## Appendix: Response of the mean GeH₃ density in a parallel-plate discharge

### Model

A germane–hydrogen discharge produces GeH₃ at a uniform rate $S$ per unit volume between infinite plates at $x=\pm L/2$. The gas is at rest, with uniform temperature $T$ and pressure $p$. The radicals are dilute, have diffusivity $D$ and a mean free path short compared with $L$, and are lost at the plates alone, with probability $b$ per impact. In the steady state their density obeys $-Dn''=S$, and by symmetry each plate removes a flux $\Gamma=SL/2$.

Take a Maxwellian of mean speed $v=\sqrt{8k_BT/\pi m}$, to first order in its drift velocity. The flux striking a plate is then $n_wv/4+\Gamma/2$, where $n_w$ is the density there. Equating $b$ times this flux to $\Gamma$ gives

$$n_w=\frac{SL(2-b)}{vb},\qquad n(x)=n_w+\frac{S}{2D}\left(\frac{L^2}{4}-x^2\right).$$

Averaging over the gap yields

$$\bar n=S(\tau_d+\tau_s),\qquad \tau_d=\frac{L^2}{12D},\qquad \tau_s=\frac{L(2-b)}{vb}.$$

Thus $\bar n/\Gamma$ is the sum of a diffusion resistance $L/6D$ and a surface resistance $2(2-b)/vb$, in series.

### Question

Let $L$ = 2 cm, $T$ = 500 K and the radical mass $m$ = 75.65 amu. Assume the model values $D$ = 500 cm²/s, $b$ = 0.2 and $S$ = 1.0 × 10¹⁴ cm⁻³ s⁻¹. Assume also that $D\propto T^{3/2}/p$ and that $b$ is independent of $T$ and $p$. At fixed $S$, how does $\bar n$ respond when, one at a time,

- (a) the pressure is doubled,
- (b) the gap is doubled,
- (c) $b$ is halved,
- (d) $b$ is doubled,
- (e) the temperature rises to 600 K at fixed pressure?

### Reasoning

If a change multiplies $\tau_d$ by $f_d$ and $\tau_s$ by $f_s$, the density is multiplied by

$$r=wf_d+(1-w)f_s,\qquad w=\frac{\tau_d}{\tau_d+\tau_s}.$$

This weighted mean lies between the two factors.

(a) Diffusion slows while the surface term is unchanged, so $1<r<2$.

(b) The diffusion time quadruples and the surface time doubles, so $2<r<4$.

(c) A higher wall density is needed to remove the same flux, so $\bar n$ rises. Since $\tau_s\propto 2/b-1$, the surface time more than doubles.

(d) The density falls, but $r>w$ because the diffusion term remains. As $\tau_s$ is linear in $1/b$, the fall is half the rise in (c).

(e) With the temperature ratio $\theta$ = 1.20, both diffusion and thermal motion are faster, so $\theta^{-3/2}<r<\theta^{-1/2}<1$.

### Calculation

The reference state has $v$ = 374 m/s, $\tau_d$ = 0.667 ms and $\tau_s$ = 0.481 ms. Hence $w$ = 0.581 and $\bar n$ = 1.15 × 10¹¹ cm⁻³. The model's responses are:

| Change | $f_d$ | $f_s$ | $r$ | New $\bar n$ (cm⁻³) |
|---|---|---|---|---|
| (a) $p\to2p$ | 2 | 1 | 1.58 | 1.81 × 10¹¹ |
| (b) $L\to2L$ | 4 | 2 | 3.16 | 3.63 × 10¹¹ |
| (c) $b\to b/2$ | 1 | $(4-b)/(2-b)$ | 1.47 | 1.68 × 10¹¹ |
| (d) $b\to2b$ | 1 | $(1-b)/(2-b)$ | 0.767 | 8.81 × 10¹⁰ |
| (e) $T\to\theta T$ | $\theta^{-3/2}$ | $\theta^{-1/2}$ | 0.825 | 9.46 × 10¹⁰ |

Doubling the gap has the largest effect of the five, and it also doubles $\Gamma$. The other four changes alter the mean radical lifetime $\tau_d+\tau_s$ but leave the flux lost to each plate at $SL/2$.

Compared with a rise in pressure, a widening of the gap by the same factor raises $\bar n$ more steeply, while an increase in $b$ or $T$ lowers it. The figure shows $r$ against the factor applied to one parameter, with $S$ and the other three held at their reference values ($w$ = 0.581); the points are the five cases of the table. The curve for $b$ flattens as $b$ grows, because only the surface time shrinks and the diffusion time remains.

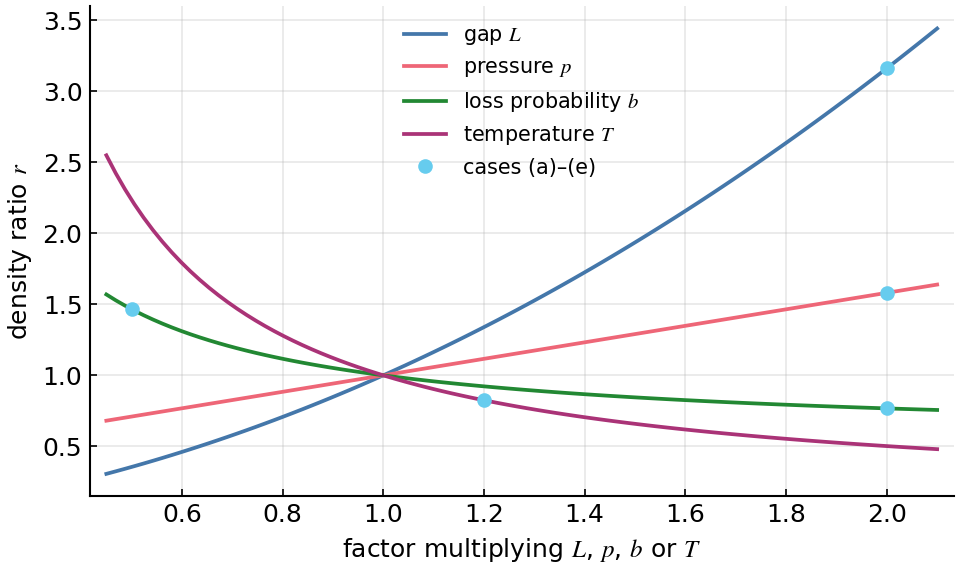

